# The GW+EDMFT functional and its self-energies on the square lattice

## Model and conventions

**Lecturer:** Take a periodic square lattice with $N$ sites and unit spacing, set $\hbar=k_B=1$ and $\beta=1/T$, and consider the extended Hubbard model

$$H=-t\sum_{\langle ij\rangle\sigma}(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.})+U\sum_i n_{i\uparrow}n_{i\downarrow}+V\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i .$$

Each bond is counted once and $U>0$. We take the state to be paramagnetic and translation invariant, with $n$ electrons per site. Write the interaction in the normal-ordered form $\frac12\sum_{ij}v_{ij}:\!n_in_j\!:$, with $v_{ii}=U$ and $v_{ij}=V$ for neighbours. With $\gamma_{\mathbf k}=\cos k_x+\cos k_y$, the band and the interaction are $\varepsilon_{\mathbf k}=-2t\gamma_{\mathbf k}$ and $v_{\mathbf q}=U+2\gamma_{\mathbf q}V$.

**Student:** That form lets $U$ act between equal spins on one site, and $H$ has no such term.

**Lecturer:** That term contains $c_{i\sigma}c_{i\sigma}=0$, so the operators agree. In diagrams it appears as direct and exchange contributions that cancel, as Problems 1 and 5 will show.

Define the Green's function of one spin, $G_{ij}(\tau)=-\langle\mathcal T c_{i\sigma}(\tau)c^\dagger_{j\sigma}(0)\rangle$, the charge susceptibility $\chi_{ij}(\tau)=\langle\mathcal T\delta n_i(\tau)\delta n_j(0)\rangle$ with $\delta n_i=n_i-n$, and the screened interaction $W=v-v\chi v$. An equal-time $G$ is read at $\tau=0^-$. The Fourier transform is

$$F(\mathbf k,i\omega)=\sum_j\int_0^\beta d\tau\,e^{i\omega\tau-i\mathbf k\cdot(\mathbf R_i-\mathbf R_j)}F_{ij}(\tau).$$

Fermionic frequencies $\omega$ are odd multiples of $\pi T$, and bosonic frequencies $\nu$ are even multiples. The local part of $F$ is $F_{\rm loc}=F_{ii}=N^{-1}\sum_{\mathbf k}F(\mathbf k)$. The self-energy $\Sigma$ and the polarization $P$ are defined by the Dyson equations

$$G^{-1}=i\omega+\mu-\varepsilon_{\mathbf k}-\Sigma_H-\Sigma,\qquad W=\frac{v_{\mathbf q}}{1-v_{\mathbf q}P},\tag{1}$$

where the Hartree term $\Sigma_H=(U+zV)n$ is kept outside $\Sigma$, and $z$ counts the four neighbours of a site.

**Student:** Those are two equations for four unknown functions.

**Lecturer:** The other two come from the skeleton theorem of Almbladh, von Barth and van Leeuwen, which we use order by order in $W$. Let $\Psi[G,W]$ be the sum of all closed connected diagrams that stay connected when two $G$ lines, or one or two $W$ lines, are cut. A diagram with $m$ interaction lines and $L$ fermion loops carries the sign $(-1)^{m+L+1}$ and its symmetry factor. The theorem says that

$$\delta\Psi=\sum_\sigma\int d1\,d2\;\Sigma_\sigma(1,2)\,\delta G_\sigma(2,1)-\frac12\int d1\,d2\;P(1,2)\,\delta W(2,1).\tag{2}$$

Here $1=(i,\tau)$, the integral includes the sum over sites, and $W(1,2)=W(2,1)$. We define an approximation by choosing which parts of $\Psi$ to keep.

## Problem 1. The diagram with one interaction line

*Write down the part of $\Psi$ with one $W$ line, and find its self-energy and polarization.*

**Solution.**

**Lecturer:** The Hartree diagram falls apart when its interaction line is cut. What remains is one fermion loop crossed by one $W$ line, with $m=L=1$ and symmetry factor $1/2$:

$$\Psi_{GW}[G,W]=-\frac12\sum_\sigma\int d1\,d2\;G_\sigma(1,2)G_\sigma(2,1)W(1,2).\tag{3}$$

**Student:** I want a check of that prefactor that does not rest on the sign rule.

**Lecturer:** Replace $W$ by the instantaneous $U$ and write $\bar n_\sigma=\langle n_{i\sigma}\rangle$. Then $\Psi_{GW}/\beta$ is $-\frac U2(\bar n_\uparrow^2+\bar n_\downarrow^2)$ per site. Adding the Hartree energy $\frac U2(\bar n_\uparrow+\bar n_\downarrow)^2$ leaves $U\bar n_\uparrow\bar n_\downarrow$, so this prefactor cancels the equal-spin term at first order.

Now vary (3) and compare with (2):

$$\Sigma^{GW}_{ij}(\tau)=-G_{ij}(\tau)W_{ij}(\tau),\qquad P^{GW}_{ij}(\tau)=2G_{ij}(\tau)G_{ji}(-\tau).\tag{4}$$

**Student:** Both come from one diagram, yet one has a factor 2 and the other does not.

**Lecturer:** For $\Sigma$ you vary the Green's function of one spin. Either of the two lines can be varied, and that cancels the $1/2$. For $P$, the $-1/2$ in (3) matches the $-1/2$ in (2), and the sum over spins survives as the factor 2.

## Problem 2. All diagrams on one site

*Show that the part of $\Psi$ with all vertices on one site is generated by a single-site problem, and find the conditions that fix this problem.*

**Solution.**

**Lecturer:** Write out the site sums, and call a diagram with a definite site at each vertex a *term*. If all vertices lie on site $i$, every line is $G_{ii}$ or $W_{ii}$. These terms have the same shapes, signs and symmetry factors as the skeleton diagrams of an impurity with the action

$$S=\int_0^\beta\! d\tau\,d\tau'\Big[-\sum_\sigma\bar c_\sigma(\tau)\,\mathcal G^{-1}(\tau-\tau')\,c_\sigma(\tau')+\tfrac12\,n(\tau)\,\mathcal U(\tau-\tau')\,n(\tau')\Big],$$

where $n(\tau)=\sum_\sigma\bar c_\sigma(\tau)c_\sigma(\tau)$. Their sum is therefore the impurity's functional, $\Psi_{\rm imp}[G_{ii},W_{ii}]$. Keeping $\sum_i\Psi_{\rm imp}[G_{ii},W_{ii}]$ and dropping the other terms defines extended dynamical mean-field theory, EDMFT.

**Student:** The impurity has a different bare propagator and a retarded interaction. Why should it have the same functional?

**Lecturer:** A skeleton diagram contains no bare line, so $\mathcal G$ and $\mathcal U$ do not appear in it. They serve to set the arguments at which the functional is evaluated. The impurity has its own Dyson equations,

$$G_{\rm imp}^{-1}=\mathcal G^{-1}-n\,\mathcal U(i\nu=0)-\Sigma_{\rm imp},\qquad W_{\rm imp}=\mathcal U-\mathcal U^2\chi_{\rm imp}=\frac{\mathcal U}{1-\mathcal UP_{\rm imp}},$$

with its Hartree term again kept separate. Solving the second one gives

$$P_{\rm imp}=-\frac{\chi_{\rm imp}}{1-\mathcal U\chi_{\rm imp}}.\tag{5}$$

We need $G_{\rm imp}=G_{\rm loc}$ and $W_{\rm imp}=W_{\rm loc}$, which means

$$\mathcal G^{-1}=G_{\rm loc}^{-1}+n\,\mathcal U(i\nu=0)+\Sigma_{\rm imp},\qquad \mathcal U^{-1}=W_{\rm loc}^{-1}+P_{\rm imp}.\tag{6}$$

**Student:** You have not shown that such an impurity exists.

**Lecturer:** That is a premise. We assume that $\mathcal G$ and $\mathcal U$ exist and depend smoothly on $G_{\rm loc}$ and $W_{\rm loc}$ along the branch of solutions we follow. Then $\Sigma_{\rm imp}$ and $P_{\rm imp}$ are the derivatives of $\Psi_{\rm imp}$ in the sense of (2), and solving the impurity problem supplies them without a sum over diagrams.

## Problem 3. Joining the two sets

*Construct a functional that contains each term of Problems 1 and 2 once. Derive its $\Sigma$ and $P$ in real space and in momentum space.*

**Solution.**

**Student:** I would add the two functionals.

**Lecturer:** The terms of (3) with both vertices on one site belong to both, so your sum contains them twice. Subtract them once:

$$\boxed{\Psi=\sum_i\Psi_{\rm imp}[G_{ii},W_{ii}]+\Psi_{GW}[G,W]-\sum_i\Psi_{GW}[G_{ii},W_{ii}]}\tag{7}$$

This is the GW+EDMFT functional. Every term of the full skeleton series falls into one of four classes, with these weights:

| Class | Impurity | Lattice GW | Subtraction | Total |
|---|---|---|---|---|
| One $W$ line, one site | 1 | 1 | −1 | 1 |
| One $W$ line, two sites | 0 | 1 | 0 | 1 |
| Several $W$ lines, one site | 1 | 0 | 0 | 1 |
| Several $W$ lines, several sites | 0 | 0 | 0 | 0 |

**Student:** But $W_{ii}$ contains bubbles that wander over the lattice, and so does $W_{ij}$. Something could still be counted twice inside the lines.

**Lecturer:** Take any self-energy or polarization diagram built from bare lines, and collapse the insertions on its internal lines. You arrive at a unique skeleton, with a definite site at each remaining vertex. Each insertion reduces in the same way. The bare diagram's weight is the product of the weights of its skeleton term and of the skeleton terms in its insertions. Each factor is 1 or 0, so nothing is counted twice.

Now vary (7). The first and third pieces depend on on-site lines, so their derivatives carry $\delta_{ij}$. The third piece gives (4) at $i=j$ with the opposite sign. Hence

$$\begin{aligned}\Sigma_{ij}(\tau)&=\delta_{ij}\Sigma_{\rm imp}(\tau)-(1-\delta_{ij})\,G_{ij}(\tau)W_{ij}(\tau),\\ P_{ij}(\tau)&=\delta_{ij}P_{\rm imp}(\tau)+2(1-\delta_{ij})\,G_{ij}(\tau)G_{ji}(-\tau).\end{aligned}\tag{8}$$

A product in space and time becomes a convolution in momentum and frequency, while the on-site product is independent of momentum:

$$\Sigma(\mathbf k,i\omega)=\Sigma_{\rm imp}(i\omega)-T\sum_\nu\Big[\frac1N\sum_{\mathbf q}G(\mathbf k-\mathbf q,i\omega-i\nu)W(\mathbf q,i\nu)-G_{\rm loc}(i\omega-i\nu)W_{\rm loc}(i\nu)\Big],\tag{9}$$

$$P(\mathbf q,i\nu)=P_{\rm imp}(i\nu)+\frac2\beta\sum_\omega\Big[\frac1N\sum_{\mathbf k}G(\mathbf k+\mathbf q,i\omega+i\nu)G(\mathbf k,i\omega)-G_{\rm loc}(i\omega+i\nu)G_{\rm loc}(i\omega)\Big].\tag{10}$$

Equations (1), (6), (9) and (10), together with the solution of the impurity problem, form a closed set.

**Student:** If the brackets changed the local self-energies, the impurity would no longer describe the local part of the lattice.

**Lecturer:** Average (9) over $\mathbf k$. The first product becomes $G_{\rm loc}W_{\rm loc}$ and cancels the second. The average of (10) over $\mathbf q$ works the same way, so $\Sigma_{\rm loc}=\Sigma_{\rm imp}$ and $P_{\rm loc}=P_{\rm imp}$. The brackets act on the impurity indirectly, by changing $G_{\rm loc}$ and $W_{\rm loc}$ in (6).

## Problem 4. The two limits

*Show that the scheme reduces to EDMFT when the off-site $G$ vanishes, and to GW when the impurity is solved in GW.*

**Solution.**

**Lecturer:** Let $G_{ij}=0$ for $i\ne j$. Both off-site products in (8) vanish, so $\Sigma=\Sigma_{\rm imp}$ and $P=P_{\rm imp}$. These are the EDMFT equations.

**Student:** Surely you also need the off-site $W$ to vanish.

**Lecturer:** No, because each off-site product contains an off-site $G$. The interaction $W$ may keep its momentum dependence through $v_{\mathbf q}$.

**Student:** Then I doubt that the condition can hold when electrons hop.

**Lecturer:** It cannot. If $G$ is diagonal in the sites, so are $G^{-1}$ and, by (8), $\Sigma$. Equation (1) gives $G^{-1}$ the element $t$ on each bond, so $t=0$. At $t=0$ a site-diagonal $G$ is consistent for any $V$. At $t\neq0$, EDMFT is obtained by discarding the brackets in (9) and (10).

For the second limit, replace $\Psi_{\rm imp}[G_{ii},W_{ii}]$ by $\Psi_{GW}[G_{ii},W_{ii}]$. The first and third pieces of (7) cancel, leaving $\Psi_{GW}[G,W]$. The self-energies are then (4) for all $i$ and $j$, which is self-consistent GW.

**Student:** Does it matter which lines I use in the impurity's GW diagram?

**Lecturer:** Use the dressed lines, $\Sigma_{\rm imp}(\tau)=-G_{\rm imp}(\tau)W_{\rm imp}(\tau)$ and $P_{\rm imp}(\tau)=2G_{\rm imp}(\tau)G_{\rm imp}(-\tau)$. The cancellation rests on their equality with $G_{\rm loc}$ and $W_{\rm loc}$, which (6) enforces.

## Problem 5. The counting at second order

*Set $V=0$. At fixed $G$, find the term of order $U^2$ in the self-energy of (7), and compare it with that of the full skeleton series.*

**Solution.**

**Lecturer:** To this order $W(1,2)=U\delta(1,2)+U^2P(1,2)$. The leading polarization is $2G(1,2)G(2,1)$, on the site and off it. Abbreviate $D_{ij}(\tau)=G_{ij}(\tau)^2G_{ji}(-\tau)$. The diagram with one $W$ line then contributes $-2U^2D_{ij}$ to $\Sigma_{ij}$.

There is one skeleton with two $W$ lines, a loop in which they cross:

$$\Psi_2=\frac14\sum_\sigma\int d1\,d2\,d3\,d4\;G_\sigma(1,2)G_\sigma(2,3)G_\sigma(3,4)G_\sigma(4,1)\,W(1,3)W(2,4).$$

Its four $G$ lines contribute equally to the variation and cancel the $1/4$. With $W=U\delta$, the result is $+U^2D_{ij}$. The full series therefore gives $-U^2D_{ij}$ for every pair of sites.

In (7) the crossed diagram is kept when its vertices share a site and is absent otherwise. Thus

$$\Sigma^{(2)}_{ii}=-U^2D_{ii},\qquad \Sigma^{(2)}_{ij}=-2U^2D_{ij}\quad(i\ne j).\tag{11}$$

**Student:** The off-site term is twice that of the full series. That looks like the double counting you promised to remove.

**Lecturer:** The factor 2 is the spin sum of the bubble, and each spin occurs once. The equal-spin bubble is cancelled by the crossed diagram. On one site the impurity supplies that diagram, but between two sites it belongs to the last row of the table and has weight 0. The discrepancy comes from an omitted term, and the subtraction in (7), being on-site, does not affect it.

## Problem 6. The half-filled lattice at $t=V=0$

*At half filling, $n=1$ and $\mu=U/2+zV$. Solve the equations at $t=V=0$, and evaluate the terms that the subtraction removes.*

**Solution.**

**Lecturer:** Put $a=U/2$. The sites decouple, the brackets vanish, and the impurity is the isolated atom, with $\mathcal G^{-1}=i\omega+a$ and $\mathcal U=U$. The empty and doubly occupied states have energy $0$, and the two singly occupied states have energy $-a$. The partition function is $Z=2+2e^{\beta a}$.

Adding an electron costs $-a$ or $+a$, and each transition has the weight $(1+e^{\beta a})/Z=1/2$. Call the atomic Green's function $g$. Since $\mu-\Sigma_H=-a$, equation (1) gives

$$g(i\omega)=\frac12\Big[\frac1{i\omega-a}+\frac1{i\omega+a}\Big]=-\frac{i\omega}{\omega^2+a^2},\qquad \Sigma_{\rm imp}=-a+\frac{U^2}{4i\omega}.\tag{12}$$

**Student:** Then (11) has to reproduce that $U^2$ term.

**Lecturer:** At $U=0$ and $0<\tau<\beta$ we have $G(\tau)=-1/2$ and $G(-\tau)=1/2$, so $-U^2D_{ii}=-U^2/8$. Multiplying by $\int_0^\beta e^{i\omega\tau}d\tau=-2/(i\omega)$ gives $U^2/(4i\omega)$, as required.

The atom conserves its charge, so $\chi(\tau)$ is the constant $2/Z$. Its transform, and the polarization from (5), are

$$\chi_{\rm imp}=\chi_0\delta_{\nu0},\quad \chi_0=\frac{\beta}{1+e^{\beta a}},\qquad P_{\rm imp}=-\frac{\chi_0}{r}\,\delta_{\nu0},\quad r=1-U\chi_0.\tag{13}$$

Because $e^x>2x$, the product $U\chi_0=2\beta a/(1+e^{\beta a})$ is below 1, so $0<r<1$. The screened interaction is $W_{\rm loc}=U-U^2\chi_0\delta_{\nu0}$.

**Student:** With the sites decoupled, I see nothing left to subtract.

**Lecturer:** The GW diagram is still nonzero on each site. Inserting $g$ and $W_{\rm loc}$ into (4), with $g(\tau=0^-)=1/2$, gives

$$\Sigma^{GW}_{\rm loc}(i\omega)=-a+TU^2\chi_0\,g(i\omega),\qquad P^{GW}_{\rm loc}(i\nu=0)=\frac2\beta\sum_\omega g^2=-2\cdot A.\tag{14}$$

To find $A$, use the standard Matsubara sum

$$K(s)=T\sum_\omega\frac1{\omega^2+s}=\frac{\tanh(\beta\sqrt s/2)}{2\sqrt s}$$

and the identity $\omega^2/(\omega^2+s)^2=\partial_s[s/(\omega^2+s)]$. At $s=a^2$, with $y=\beta U/4$,

$$A=T\sum_\omega\frac{\omega^2}{(\omega^2+a^2)^2}=\partial_s(sK)=\frac{\tanh y}{2U}+\frac{\beta}{8\cosh^2y}.\tag{15}$$

Without the third piece of (7), the terms (14) would be added to (12) and (13), and the Dyson equations would no longer return the atom's $G$ and $W$.

## Problem 7. The square lattice with hopping and neighbour repulsion

*Keep half filling, $U$ and $T>0$ fixed. Assume that the solution is a power series in $t$ and $V$ about that of Problem 6, and count both as first order. Find the leading momentum dependence of $\Sigma$ and of the static $P$, and the static susceptibility between neighbours. Evaluate them for a model parameter set.*

**Solution.**

**Lecturer:** The off-site $G$ and $W$ vanish at order zero. By (8), the off-site $\Sigma$ and $P$ are products of two such factors and start at second order. To find them we need $G$ and $W$ through first order.

**Student:** You cannot keep the atom as the impurity. Self-consistency changes its bath as soon as $t$ or $V$ is switched on.

**Lecturer:** It changes it at second order. The first-order momentum dependence of $G^{-1}$ and of $W^{-1}=1/v_{\mathbf q}-P$ is proportional to $\gamma$, which averages to zero. Through first order, therefore,

$$G_{\rm loc}^{-1}=i\omega-a-\Sigma_{\rm imp},\qquad W_{\rm loc}^{-1}=\frac1U-P_{\rm imp}.$$

Inserting these into (6) gives $\mathcal U=U$ and $\mathcal G^{-1}=i\omega+a$, the values of the atom.

Now expand (1). For $G$ the first-order change is $g^2\varepsilon_{\mathbf k}$. For $W$ it is $2\gamma_{\mathbf q}V/(1-UP_{\rm imp})^2$, and (5) gives $1/(1-UP_{\rm imp})=1-U\chi_{\rm imp}$. A nearest-neighbour element $F_{\rm nn}$ has the transform $2F_{\rm nn}\gamma$, so

$$G_{\rm nn}(i\omega)=-t\,g(i\omega)^2,\qquad W_{\rm nn}(i\nu)=V\big[1-(1-r^2)\delta_{\nu0}\big].\tag{16}$$

More distant elements vanish at first order. Put (16) into (9). The frequency-independent part of $W_{\rm nn}$ gives the sum (15), and the $\nu=0$ correction picks out a single term. Through second order,

$$\Sigma(\mathbf k,i\omega)=\Sigma_{\rm imp}+2\gamma_{\mathbf k}\Sigma_{\rm nn},\qquad \Sigma_{\rm nn}(i\omega)=-tV\Big[A-(1-r^2)\frac{T\omega^2}{(\omega^2+a^2)^2}\Big].\tag{17}$$

This has the momentum dependence of the band, so it replaces $t$ in (1) by $t_{\rm eff}(i\omega)=t-\Sigma_{\rm nn}(i\omega)$.

**Student:** The two terms have opposite signs, so screening might turn an increase of the hopping into a decrease.

**Lecturer:** The second term is one of the positive terms of the sum $A$, multiplied by $1-r^2<1$. The bracket is therefore positive, and for $t,V>0$ we have $t_{\rm eff}>t$ at every Matsubara frequency.

For the static polarization, (10) gives, through second order,

$$P(\mathbf q,0)=P_{\rm imp}(0)+2\gamma_{\mathbf q}P_{\rm nn},\qquad P_{\rm nn}=2t^2B,\qquad B=T\sum_\omega\frac{\omega^4}{(\omega^2+a^2)^4}.\tag{18}$$

Since $\partial_s^3[s^2/(\omega^2+s)]=-6\omega^4/(\omega^2+s)^4$, we have $B=-\frac16\partial_s^3(s^2K)$ at $s=a^2$. Change variables with $\partial_s=(\beta^2/8y)\,\partial_y$, and write $h=\tanh y$, with primes for derivatives in $y$:

$$B=\frac{\beta^3}{768}\Big[\frac{3h}{y^3}-\frac{3h'}{y^2}-\frac{6h''}{y}-h'''\Big].\tag{19}$$

**Student:** The impurity terms in (17) and (18) have second-order corrections too, and you have not computed them.

**Lecturer:** They are independent of momentum, so they drop out of the off-site elements and of differences between momenta. For instance, the static polarization at $\mathbf q=(\pi,\pi)$ minus that at $\mathbf q=0$ is

$$\Delta P=-8P_{\rm nn}=-16t^2B.$$

They also leave the neighbour susceptibility unchanged at this order. From $W=v-v\chi v$ and (1) follows $\chi^{-1}=v_{\mathbf q}-1/P$. At $\nu=0$, its momentum-dependent part is $2\gamma_{\mathbf q}(V+r^2P_{\rm nn}/\chi_0^2)$. On inverting, the term in $V^2\gamma_{\mathbf q}^2$ has no nearest-neighbour component, because two steps on the square lattice cannot end on a neighbour. The local corrections multiply $V$ and enter at third order. Through second order,

$$\chi_{\rm nn}(i\nu=0)=-V\chi_0^2-r^2P_{\rm nn}.\tag{20}$$

The first term is present in EDMFT, and the second comes from the bracket in (10).

**Student:** Then give me the size of each piece, including the ones we subtracted.

**Lecturer:** Take the assumed model parameters $U=$ 100 meV, $T=$ 25 meV, $t=$ 5 meV and $V=$ 5 meV. They give $\chi_0=$ 4.77 eV$^{-1}$, $r=$ 0.523, $A=$ 5.91 eV$^{-1}$ and $B=$ 353 eV$^{-3}$. The leading term of each piece is:

| Piece | Order | Equation | Value |
|---|---|---|---|
| $\operatorname{Im}\Sigma_{\rm imp}(i\pi T)$ | zero | (12) | −31.8 meV |
| Subtracted $\operatorname{Im}\Sigma^{GW}_{\rm loc}(i\pi T)$ | zero | (14) | −10.8 meV |
| $P_{\rm imp}(0)$ | zero | (13) | −9.11 eV$^{-1}$ |
| Subtracted $P^{GW}_{\rm loc}(0)$ | zero | (14) | −11.8 eV$^{-1}$ |
| $\Sigma_{\rm nn}(i\pi T)$ | $tV$ | (17) | −0.110 meV |
| $\Sigma_{\rm nn}$ as $\omega\to\infty$ | $tV$ | (17) | −0.148 meV |
| $P_{\rm nn}$ | $t^2$ | (18) | 0.0177 eV$^{-1}$ |

At these parameters the subtracted polarization exceeds the impurity polarization in magnitude. Leaving it in would more than double the local static $P$ evaluated on the same Green's function.

The two polarizations cross at $U=$ 83 meV when their magnitudes, from (13) and (14), are plotted against $U$ at $T=$ 25 meV and zeroth order in $t$ and $V$. Both start from $\beta/2$ at $U=0$, and the impurity polarization is the larger one below the crossing. Above it, $P_{\rm imp}(0)$ vanishes exponentially with the atom's charge fluctuations, while $P^{GW}_{\rm loc}(0)$ falls off only as $1/U$, so the subtracted term would dominate at large $U$ if it were left in.

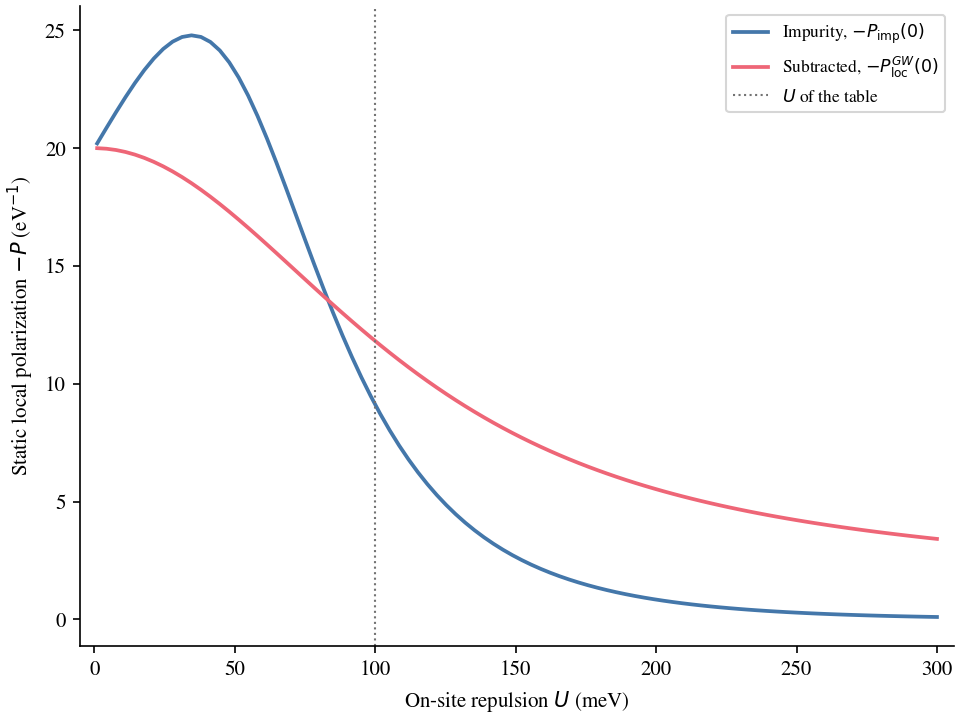

With the subtraction made, the local parts are those of the impurity, and the GW diagram supplies the momentum dependence of $\Sigma$ and $P$. To leading order in this model it raises the hopping by 2.21 % at $\omega=\pi T$ and by 2.95 % at high frequency, and it gives $\Delta P=$ −0.141 eV$^{-1}$. Truncated at second order as in (20), the static susceptibility between neighbours is −0.114 eV$^{-1}$ in EDMFT and −0.119 eV$^{-1}$ in GW+EDMFT.